# MCD saturation of a Kramers doublet: limits and scaling

## Premises and the curve

I consider independent, randomly oriented axial centres in thermal equilibrium at temperature $T$. Weak light travels along a magnetic field $B$, which makes an angle $\theta$ with the axis $z$ of a centre; $n=\cos\theta$. The ground state is an isolated Kramers doublet whose partners have opposite angular momentum about $z$. With Pauli matrices $\sigma_i$, $g_\parallel>0$ and $g_\perp\ge0$,

$$H=\tfrac12\mu_BB\left(g_\parallel n\,\sigma_z+g_\perp\sqrt{1-n^2}\,\sigma_x\right),\qquad G=\sqrt{g_\parallel^2n^2+g_\perp^2(1-n^2)}.$$

The levels are $\pm G\mu_BB/2$, so $\langle\sigma_z\rangle=-(g_\parallel n/G)\tanh(G\mu_BB/2kT)$.

My measure of magnetic circular dichroism (MCD), $\Delta A$, is the left minus right circular absorbance, divided by photon energy and integrated over a complete electric-dipole band. I omit field-induced mixing with states outside the doublet and the band. If $P$ projects on the excited states of the band and $\mathbf d$ is the dipole operator, $\Delta A$ is proportional to the mean component along the field of $\mathbf M=i\,\mathbf d\times P\mathbf d$.

For an $xy$-polarised band, $M_x=M_y=0$ within the doublet. The component $M_z$ is odd under time reversal, hence traceless, and axial symmetry makes it diagonal. Thus $M_z\propto\sigma_z$, and each centre contributes in proportion to $n\langle\sigma_z\rangle$. This is even in $n$, and $n$ is uniformly distributed, so

$$\Delta A=KF,\qquad F=\int_0^1\frac{g_\parallel n^2}{G}\tanh\frac{G\mu_BB}{2kT}\,dn. \tag{1}$$

The constant $K$ carries the sign, band strength, concentration and path length.

## Dimensional analysis

The three energies $g_\parallel\mu_BB$, $g_\perp\mu_BB$ and $kT$ give two independent ratios. I choose

$$y=\frac{g_\parallel\mu_BB}{2kT},\qquad r=\frac{g_\perp}{g_\parallel}.$$

With $\gamma=G/g_\parallel=\sqrt{n^2+r^2(1-n^2)}$,

$$F(y,r)=\int_0^1\frac{n^2}{\gamma}\tanh(\gamma y)\,dn. \tag{2}$$

All isotherms of one centre therefore coincide when plotted against $B/T$. For an isotropic centre $\gamma=1$ and $F=\tfrac13\tanh(g\mu_BB/2kT)$.

## Weak field or high temperature

For $y\max(1,r)\ll1$ I use $\tanh u=u-u^3/3+\dots$ and $\int_0^1n^2\gamma^2dn=(3+2r^2)/15$:

$$F=\frac y3\left[1-\frac{3+2r^2}{15}\,y^2+O(y^4)\right]. \tag{3}$$

The leading term is a Curie law in $B/T$, independent of $g_\perp$. The cubic term reaches a tenth of the linear one at

$$B_1=B_0\sqrt{\frac{3}{2(3g_\parallel^2+2g_\perp^2)}},\qquad B_0=\frac{2kT}{\mu_B}.$$

## The plateau and the knee

As $y\to\infty$, (2) tends to $F_\infty=\int_0^1(n^2/\gamma)\,dn$, which is

$$F_\infty=\begin{cases}\dfrac{1}{2(1-r^2)}\left[1-\dfrac{r^2\operatorname{arcosh}(1/r)}{\sqrt{1-r^2}}\right],&r<1,\\ \dfrac{1}{2(r^2-1)}\left[\dfrac{r^2\arccos(1/r)}{\sqrt{r^2-1}}-1\right],&r>1.\end{cases} \tag{4}$$

Expanding at the two ends gives

$$F_\infty\simeq\frac12-\frac{r^2}{2}\left(\ln\frac2r-1\right)\quad(r\ll1),\qquad F_\infty\simeq\frac{\pi}{4r}-\frac1{r^2}\quad(r\gg1).$$

I define the crossover from linear to saturated response as the point where the initial tangent $y/3$ meets the plateau:

$$B_c=\frac{3F_\infty}{g_\parallel}B_0. \tag{5}$$

It is independent of $K$. The ratio $B_c/B_0$ is $3/(2g_\parallel)$ at $r=0$, $1/g$ at $r=1$, and tends to $3\pi/(4g_\perp)$ for $r\gg1$. In both anisotropic limits the larger $g$ value sets the knee.

## Weak anisotropy

Near $r=1$, $\gamma\simeq1+(r-1)(1-n^2)$. Since $\int_0^1n^2(1-n^2)\,dn=2/15$,

$$F\simeq\tfrac13\tanh y+\tfrac2{15}(r-1)\left(y\operatorname{sech}^2y-\tanh y\right).$$

To the same order this equals $\tanh(\lambda y)/(3\lambda)$ with $\lambda=1+\tfrac25(r-1)$. First-order anisotropy thus changes the amplitude and replaces $g$ by $(3g_\parallel+2g_\perp)/5$. If $K$ is unknown, I cannot distinguish the curve from an isotropic one at first order in $r-1$.

## Approach to the plateau

For the remainder $R=F_\infty-F$, I use $1-\tanh u=2/(e^{2u}+1)$ and take $\gamma$ as the integration variable. For $r\ne1$,

$$R=\frac{2}{|r^2-1|}\int_{\min(1,r)}^{\max(1,r)}\frac{n(\gamma)\,d\gamma}{e^{2\gamma y}+1},\qquad n(\gamma)=\sqrt{\frac{\gamma^2-r^2}{1-r^2}}. \tag{6}$$

When $|r-1|y\gg1$, the thermal factor confines the integral to its lower end. When $|r-1|y\ll1$ and $y\gg1$, all orientations share the same thermal factor and $R\simeq\tfrac23e^{-2y}$.

**Easy plane, $r>1$.** The lower end corresponds to a field along the axis. Setting $n=1$ and extending the integral to infinity gives

$$R\simeq\frac{\ln(1+e^{-2y})}{(r^2-1)y}.$$

For $r\gg1$ there is a window $1/r\ll y\ll1$ with the power law $R\simeq\ln2/(r^2y)$, which ends at $y\sim1$. For $y\gg1$, I keep the next term of $n\simeq1-(\gamma-1)/(r^2-1)$ and obtain

$$R\simeq\frac{e^{-2y}}{(r^2-1)y}\left[1-\frac{1}{2(r^2-1)y}\right]. \tag{7}$$

**Easy axis, $r<1$.** The lower end now corresponds to a field perpendicular to the axis, where $n$ vanishes. With $t=\gamma-r$, I have $n\simeq\sqrt{2rt/(1-r^2)}\,[1+t/(4r)]$. For $ry\gg1$ the two terms integrate to gamma functions:

$$R\simeq\frac{\sqrt{\pi r}\;e^{-2ry}}{2\,[(1-r^2)y]^{3/2}}\left[1+\frac{3}{16ry}\right]. \tag{8}$$

In both (7) and (8) the activation energy is $\min(g_\parallel,g_\perp)\mu_BB$: the smaller $g$ value sets the final approach.

**Ising limit, $r\to0$.** For $r\ll1$ and $y\gg1$, the substitution $u=\gamma y$ turns (6) into

$$y^2R\simeq2\int_{ry}^\infty\frac{\sqrt{u^2-(ry)^2}}{e^{2u}+1}\,du.$$

The right side is a function of $ry$, so the crossover to the exponential law (8) lies at $ry\sim1$. At $r=0$ it equals $\pi^2/24$. Subtracting the part beyond the true upper limit $u=y$ gives

$$R\simeq\frac{\pi^2}{24y^2}-\frac{1+2y}{2y^2}\,e^{-2y}. \tag{9}$$

## Numbers for model Co²⁺ doublets

At 2 K the field scale is $B_0$ = 5.95 T. I compare four effective spin-1/2 models of Co²⁺, all with assumed $g$ values. The remainders refer to 7 T. The quadrature column uses (2) and (4); the asymptotic column uses, in order, (7), $\tfrac23e^{-2y}$, (8) and (9).

| Model | $g_\parallel$ | $g_\perp$ | $F_\infty$ | $B_1$ (T) | $B_c$ (T) | $R/F_\infty$, quadrature | $R/F_\infty$, asymptotic |
|---|---|---|---|---|---|---|---|
| Easy plane | 2.2 | 4.4 | 0.236 | 1.00 | 1.92 | 0.00281 | 0.00289 |
| Isotropic | 4.4 | 4.4 | 1/3 | 0.741 | 1.35 | 6.43 × 10⁻⁵ | 6.43 × 10⁻⁵ |
| Easy axis | 6 | 3 | 0.413 | 0.650 | 1.23 | 1.13 × 10⁻⁴ | 1.14 × 10⁻⁴ |
| Ising | 6.6 | 0 | 1/2 | 0.638 | 1.35 | 0.0137 | 0.0137 |

The two remainder columns agree within 5 per cent. The isotropic and Ising models share the same knee, but their tails differ: the Ising model is the furthest of the four from saturation, although it has the largest $g_\parallel$.

The Ising tail flattens at high field, following the $1/y^2$ law of (9), when I plot the quadrature values of $R/F_\infty$ on a logarithmic scale against $B$ at 2 K. The other three tails become nearly straight and steepen with the smaller $g$ value of each model: 2.2 for the easy plane, 3 for the easy axis and 4.4 for the isotropic centre.

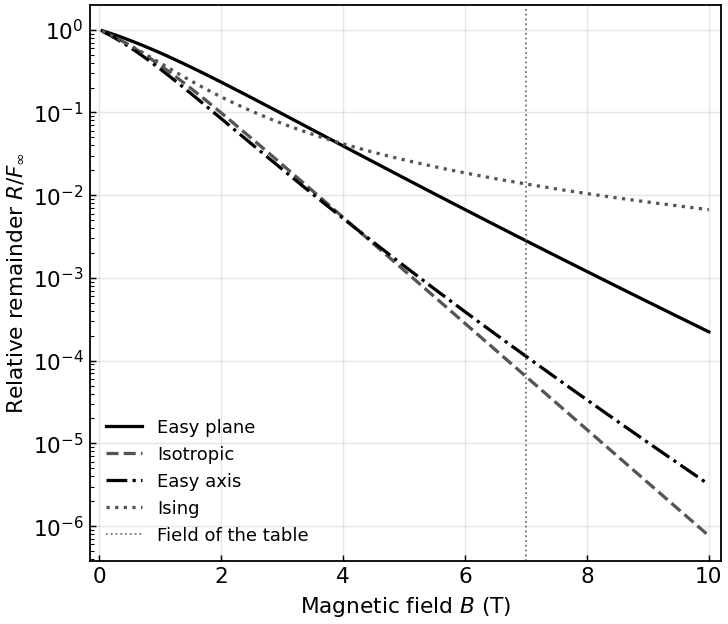

## A third energy: nesting

Isotherms nest when they separate on a plot against $B/T$. A Kramers doublet has no zero-field splitting of its own, so I introduce a second doublet through a spin-3/2 model:

$$H=\tfrac12W\left(S_z^2-\tfrac14\right)+pS_z+qS_x,$$

where $p=hn$, $q=h\sqrt{1-n^2}$ and $h=g_0\mu_BB$. For a zero-field gap $W>0$ the lower doublet has $g_\parallel=g_0$ and $r=2$. I assume $M_z\propto S_z$ throughout the quartet, so $F=-2\int_0^1n\langle S_z\rangle\,dn$. The new dimensionless group is $\delta=W/kT$.

**Thermal population.** To first order in the field, $\langle S_z\rangle=-(p/kT)\langle S_z^2\rangle_0$, with the average taken at zero field. The Boltzmann weights of the two doublets give

$$F\simeq\frac y3\left(1+\frac{8}{e^\delta+1}\right). \tag{10}$$

The initial slope now depends on temperature and is twice its low-temperature value at $\delta=\ln7$.

**Field mixing.** The Zeeman blocks are $\tfrac12p\sigma_z+q\sigma_x$ in the lower doublet and $\tfrac32p\sigma_z$ in the upper one, coupled by $\sqrt3q/2$ times the unit matrix. For $h\ll W$, second-order perturbation theory shifts the lower block by $-3q^2/4W$. Third order adds $3q^2/4W^2$ times the upper block minus the lower. The ground energy is then

$$E\simeq-\frac12\sqrt{p^2+4q^2}-\frac{3q^2}{4W}-\frac{3q^2(p^2-2q^2)}{4W^2\sqrt{p^2+4q^2}}.$$

For $y\gg1$, $\langle S_z\rangle=\partial E/\partial p$. The $1/W$ term drops out, and the plateau becomes

$$F\simeq F_\infty+C\left(\frac hW\right)^2,\qquad C=\frac32\int_0^1\frac{n^2(1-n^2)(10-9n^2)}{(4-3n^2)^{3/2}}\,dn=\frac78-\frac{\pi}{3\sqrt3}. \tag{11}$$

Since $h/W=2y/\delta$, this rise grows as $T^2$ at fixed $B/T$, so warmer isotherms lie higher.

I take the easy-plane model, $g_0$ = 2.2, with an assumed gap $W$ = 10 meV. At 2 K, $\delta$ = 58.0 and the relative slope correction in (10) is 5.1 × 10⁻²⁵; the slope doubles at 59.6 K. At 7 T, $h/W$ = 0.0891, and (11) raises the plateau by 0.91 per cent, more than the thermal remainder of 0.28 per cent. Equating the rise in (11) with the remainder (7) puts the crossover at 6.0 T. Above that field, mixing with the upper doublet is the larger of the two departures from this model's plateau.